# Contact time of a viscoelastic line pair above pull-in

## Problem

Two parallel lines in a model of warm methacrylate resist near its glass transition enclose a rinse liquid. Each line responds as a Kelvin–Voigt element: a spring and a dashpot in parallel. The material and liquid parameters are assumed, so the results belong to this model.

| Quantity | Value | Status |
|---|---|---|
| Initial gap $d$ | 30 nm | given |
| Surface tension $\gamma$ | 0.05 N/m | assumed |
| Contact angle $\theta$ | 60° | assumed |
| Stiffness per wall area $k$ of each line | 3 × 10¹⁴ N/m³ | assumed |
| Retardation time $\tau$ | 0.2 s | assumed |
| Wet time $t_\mathrm{w}$, slow drying | 1 s | given |
| Wet time $t_\mathrm{w}$, fast drying | 0.3 s | given |

The following premises define the model:

- The walls stay parallel, and both lines move inward by the same displacement $x$, starting from $x=0$ at $t=0$.
- The load is the Laplace pressure alone. It acts on the whole inner wall area during the wet time and vanishes at its end. The outer faces are at gas pressure.
- $\gamma$, $\theta$, $k$ and $\tau$ are constant. Inertia and viscous drag in the liquid are left out.
- Collapse means first contact of the two walls.

Find (a) whether the pair has a static equilibrium while wet, (b) the contact time under sustained load, and (c) the outcome of each drying process, with the gap at the end of the wet time if the lines have not touched.

## Solution

### Result

Define the load ratio and its excess over the pull-in value:

$$L=\frac{4\gamma\cos\theta}{k d^2},\qquad e=L-\frac14 .$$

For $e>0$, the lines touch under sustained load at

$$t_\mathrm{c}=\frac{\tau}{\sqrt e}\arctan\frac{1}{2\sqrt e}.$$

Collapse is avoided if the liquid is gone before this time, $t_\mathrm{w}<t_\mathrm{c}$.

### Derivation

**Equation of motion.** The current gap is $g=d-2x$. A meniscus that meets both walls at the angle $\theta$ has radius $g/(2\cos\theta)$, so the liquid pressure lies below the gas pressure by $2\gamma\cos\theta/g$. The Kelvin–Voigt law per wall area then reads

$$k\left(x+\tau\frac{dx}{dt}\right)=\frac{2\gamma\cos\theta}{d-2x}.$$

With the closed fraction of the gap, $u=2x/d$, multiplication by $2/(kd)$ gives

$$u+\tau\frac{du}{dt}=\frac{L}{1-u}.$$

**Pull-in.** A static equilibrium requires $u(1-u)=L$. The left side has its maximum, $1/4$, at $u=1/2$. For $L>1/4$ there is therefore no equilibrium.

**Time to reach a given closure.** Solving for the rate gives

$$\tau\frac{du}{dt}=\frac{u^2-u+L}{1-u}=\frac{(u-\tfrac12)^2+e}{1-u}.$$

For $e>0$ and $0\le u<1$ the rate is positive, so the gap closes steadily. Separating the variables and integrating from $0$ to $u$ gives

$$\frac{t(u)}{\tau}=\frac{1}{2\sqrt e}\left[\arctan\frac{u-\frac12}{\sqrt e}+\arctan\frac{1}{2\sqrt e}\right]-\frac12\ln\frac{u^2-u+L}{L}.$$

At contact, $u=1$. The logarithm vanishes and the two arctangents are equal, which gives the stated $t_\mathrm{c}$.

**Effect of drying.** If the load vanishes at $t_\mathrm{w}<t_\mathrm{c}$, then $u(t_\mathrm{w})<1$. From then on $u+\tau\,du/dt=0$, so

$$u(t)=u(t_\mathrm{w})\,e^{-(t-t_\mathrm{w})/\tau},$$

where the $e$ with the exponent is the base of natural logarithms. The gap reopens without contact. If $t_\mathrm{w}>t_\mathrm{c}$, contact occurs while the liquid is still present.

### Numbers

**(a) Static equilibrium.** The numerator of the load ratio is $4\gamma\cos\theta$ = 0.100 N/m, and the denominator is $kd^2$ = 0.270 N/m. The units cancel, leaving

$L$ = 0.370 and $e$ = 0.120.

Since $L>1/4$, the wet pair has no static equilibrium.

**(b) Contact time.** Here $\sqrt e$ = 0.347, and the arctangent is 0.964 rad. Their quotient gives $t_\mathrm{c}/\tau$ = 2.78. Multiplication by $\tau$ = 0.2 s yields

**$t_\mathrm{c}$ = 0.556 s.**

**(c) Drying.**

- *Slow drying:* the wet time of 1 s exceeds $t_\mathrm{c}$. **The lines collapse.**
- *Fast drying:* the wet time of 0.3 s is shorter than $t_\mathrm{c}$. **The lines do not touch.** Solving $t(u)=t_\mathrm{w}$ gives $u$ = 0.398. Each line has then moved by $x=ud/2$ = 5.98 nm, and the remaining gap is $d(1-u)$ = **18.0 nm**. After the liquid has gone, the gap returns towards 30 nm with the time constant $\tau$.

Both processes carry the same load ratio above pull-in. The shorter wet time alone prevents collapse in this model.

The initial gap $d$ is varied in the plot of the contact time $t_\mathrm{c}$, with $\gamma$ = 0.05 N/m, $\theta$ = 60°, $k$ = 3 × 10¹⁴ N/m³ and $\tau$ = 0.2 s held fixed. The contact time rises ever more steeply as the gap approaches the pull-in value of 36.5 nm, where $L=1/4$. At the given gap of 30 nm the curve lies between the two wet times, so the lines touch in slow drying but not in fast drying.

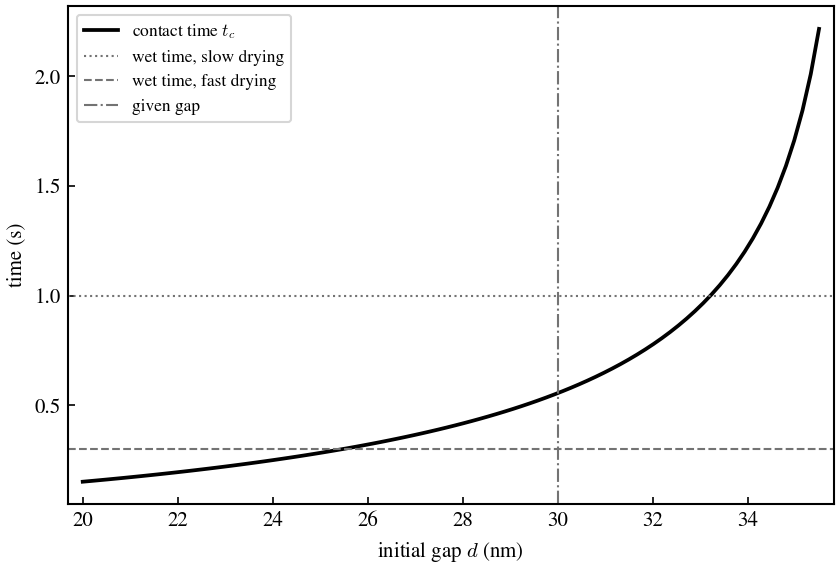

